# When a Charged Wall Steers Ions Away from the Bottom of a Hole

A straight cylindrical hole has width $d$, depth $L$ and aspect ratio $A=L/d$. The $z$ axis runs down its centre from the mouth, and $x$ points across it. The following model is used throughout:

- The wall potential varies around the circumference but not with depth. Fringing fields at the mouth and bottom are left out.
- Ions carry charge $+e$, do not collide, and feel the electric force of the wall charge alone. Their own space charge is left out.
- Just inside the mouth each ion moves vertically with kinetic energy $eV$. Here $V$ is a voltage, so $eV$ is the charge times that voltage.

The **twisting threshold** $U_c$ is defined as the wall potential difference at which an ion that starts on the axis just touches the wall at the bottom.

## Problem 1: From wall potential to field

The wall potential is $\Phi=-\tfrac{U}{2}\cos\theta$, where $\theta$ is measured from the $x$ direction. The difference between its highest and lowest values is therefore $U$. Find the field inside the hole.

**Predict first:** is the field stronger near the wall than on the axis?

### Solution

Inside the hole the potential obeys Laplace's equation. On the wall $x=\tfrac d2\cos\theta$, so the given wall potential equals $-Ux/d$ there. The function

$$\Phi(x)=-\frac{U}{d}\,x$$

is linear, so it satisfies Laplace's equation, and it matches the wall values. The solution with prescribed boundary values is unique, so this is the potential. Its field is

$$E_x=-\frac{d\Phi}{dx}=\frac Ud,\qquad E_y=E_z=0 .$$

The field is equally strong everywhere in the hole. It pushes positive ions towards $x=+d/2$, the side of lowest potential.

## Problem 2: From field to deflection

An ion of mass $m$ enters on the axis. Find its sideways displacement $s$ at depth $L$.

**Predict first:** at fixed energy $eV$, does a heavier ion bend less?

### Solution

Since $E_z=0$, the vertical speed keeps its initial value $v=\sqrt{2Ve/m}$. The ion reaches depth $z$ at time $t=z/v$. The sideways acceleration is $eU/(md)$, and the initial sideways velocity is zero, so

$$x=\frac12\,\frac{eU}{md}\,\frac{z^2}{v^2}
=\frac12\,\frac{eU}{md}\,\frac{m z^2}{2Ve}
=\frac{U z^2}{4Vd}.$$

The mass cancels: the heavier ion accelerates less, but it spends longer in the field. At the bottom,

$$\boxed{s=\frac{UL^2}{4Vd}}\qquad\text{or}\qquad \frac sd=\frac{A^2}{4}\,\frac UV.$$

Energy conservation provides a check. The slope of the path at the bottom is $dx/dz=UL/(2Vd)$, so the sideways kinetic energy is

$$eV\left(\frac{UL}{2Vd}\right)^2=\frac{eU^2L^2}{4Vd^2}=eU\,\frac sd .$$

This equals the potential energy released over the displacement $s$ in the field $U/d$.

## Problem 3: From deflection to threshold

Find the value of $U/V$ above which the axial ion meets the wall before the bottom.

**Predict first:** if the aspect ratio doubles at fixed $V$, by what factor does the tolerable $U$ change?

### Solution

The ion starts a distance $d/2$ from the wall. Its displacement grows steadily with depth, so it strikes the wall before the bottom exactly when the displacement calculated for depth $L$ exceeds $d/2$:

$$\frac{UL^2}{4Vd}>\frac d2
\quad\Longleftrightarrow\quad
\boxed{\frac UV>\frac{2}{A^2}} .$$

The threshold is therefore given by $U_c/V=2/A^2$. Doubling $A$ divides it by four.

## Problem 4: Where does the axial ion land?

For $U>U_c$, find the depth $z_w$ at which the axial ion strikes the wall.

**Predict first:** if $U$ is twice the threshold, does the ion strike at half the depth?

### Solution

Set the displacement at depth $z_w$ equal to $d/2$:

$$\frac{Uz_w^2}{4Vd}=\frac d2
\quad\Rightarrow\quad
z_w=d\sqrt{2\,\frac VU},
\qquad
\frac{z_w}{L}=\sqrt{\frac{U_c}{U}} .$$

At twice the threshold the ion gets to $1/\sqrt2$ of the depth, which is deeper than halfway. The square root appears because the path is a parabola.

## Problem 5: What about ions that start off the axis?

Ions now enter uniformly over the circular mouth. Find the fraction $f$ that reaches the bottom and the mean sideways position of their arrivals.

**Predict first:** does all ion flux to the bottom stop at $U_c$?

### Solution

The field is uniform and all ions enter with the same energy $eV$, so every ion would be displaced by the same $s$. An ion reaches the bottom if its displaced position still lies within the circle of the hole. It then also stays clear of the wall on the way, because a straight segment between two points inside a circle remains inside it.

The arrivals therefore fill the overlap of two circles of radius $d/2$ whose centres are $s$ apart. Let $q=s/d$. For $0\le q\le1$ the overlap is symmetric about $x=s/2$, and the half beyond that line is a segment of the undisplaced circle. With lengths measured in units of the radius, the line lies at $u=q$. Dividing the overlap area by the circle's area $\pi$ gives

$$f=\frac4\pi\int_q^1\sqrt{1-u^2}\,du
=\frac2\pi\left[\arccos q-q\sqrt{1-q^2}\right],
\qquad q=\frac{A^2}{4}\,\frac UV=\frac{U}{2U_c}.$$

At the threshold $q=\tfrac12$, and the fraction is

$$f=\frac23-\frac{\sqrt3}{2\pi},$$

or 0.391. So the bottom still receives ions at $U_c$: those that entered nearer the high-potential side have more room to drift.

The flux is cut off when the circles no longer overlap in a finite area, at $q\ge1$:

$$\frac UV\ge\frac4{A^2}.$$

This is twice the twisting threshold.

The plot below shows the fraction $f$ against $U/U_c$, a single curve that holds for every aspect ratio. The fraction falls smoothly through the twisting threshold, where the axial ion is lost, and reaches zero only at $U=2U_c$.

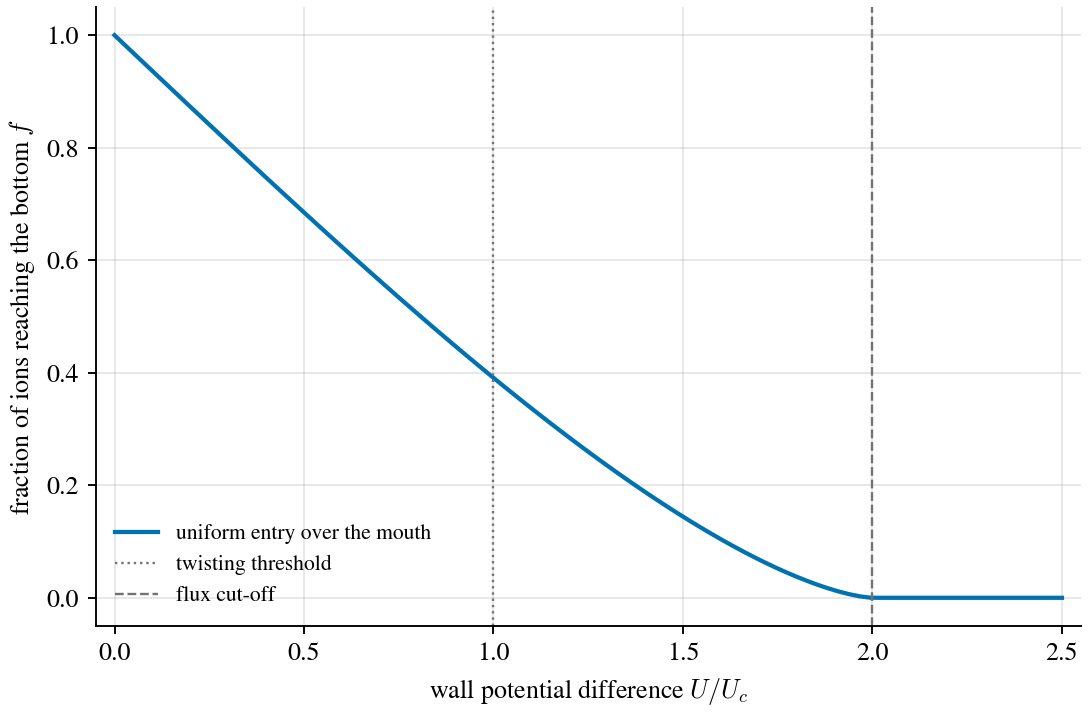

While $q<1$, symmetry puts the mean arrival position at $x=s/2$. If material is removed from the bottom in proportion to ion arrival, the centroid of the removed area is displaced by $s/2$ towards the low-potential side. At $U_c$ that displacement is $d/4$.

## Problem 6: A capacitor hole

A capacitor hole has $A=$ 40. Ions of charge $+e$ enter with 2 keV, and the wall potential difference is $U=$ 5 V. Does the axial ion reach the bottom? Does any finite fraction of the ions?

**Predict first:** the wall potential difference is a fraction 0.00250 of the accelerating voltage. Is that small enough to ignore?

### Solution

The ion energy corresponds to $V=$ 2000 V. The threshold follows from

$$\frac{U_c}{V}=\frac{2}{A^2},$$

which gives $U_c=$ 2.50 V. The actual difference is 2 times as large, so the axial ion does not reach the bottom. The small ratio $U/V$ must be compared with $2/A^2$, not with 1.

The ion strikes the wall at

$$\frac{z_w}{L}=\sqrt{\frac{U_c}{U}},$$

or 0.707 of the full depth. This is 28.3 hole widths below the mouth. The slope of its path there is $Uz_w/(2Vd)=\sqrt{\tfrac12\,U/V}$, which corresponds to an angle of 2.02 degrees from the vertical.

For the off-axis ions, $q=U/(2U_c)=$ 1. The hole sits at the cut-off found in Problem 5, so the fraction of ions reaching the bottom is zero. The same hole at smaller wall potential differences gives the following:

| $U$ (V) | $U/U_c$ | Displacement $s/d$ | Fraction reaching bottom |
|---|---|---|---|
| 1.25 | 0.500 | 0.250 | 0.685 |
| 2.50 | 1 | 0.500 | 0.391 |
| 3.75 | 1.50 | 0.750 | 0.144 |
| 5 | 2 | 1 | 0 |

**One last prediction:** with $U$ and $A$ unchanged, what ion energy brings the axial ion back to the edge of the bottom?

Solving $U/V=2/A^2$ for $V$ gives $V=UA^2/2$, so the energy is 4 keV. It is twice the original energy because the threshold $U_c$ is proportional to $V$ and must be raised by a factor of two. Above this energy the axial ion lands on the bottom.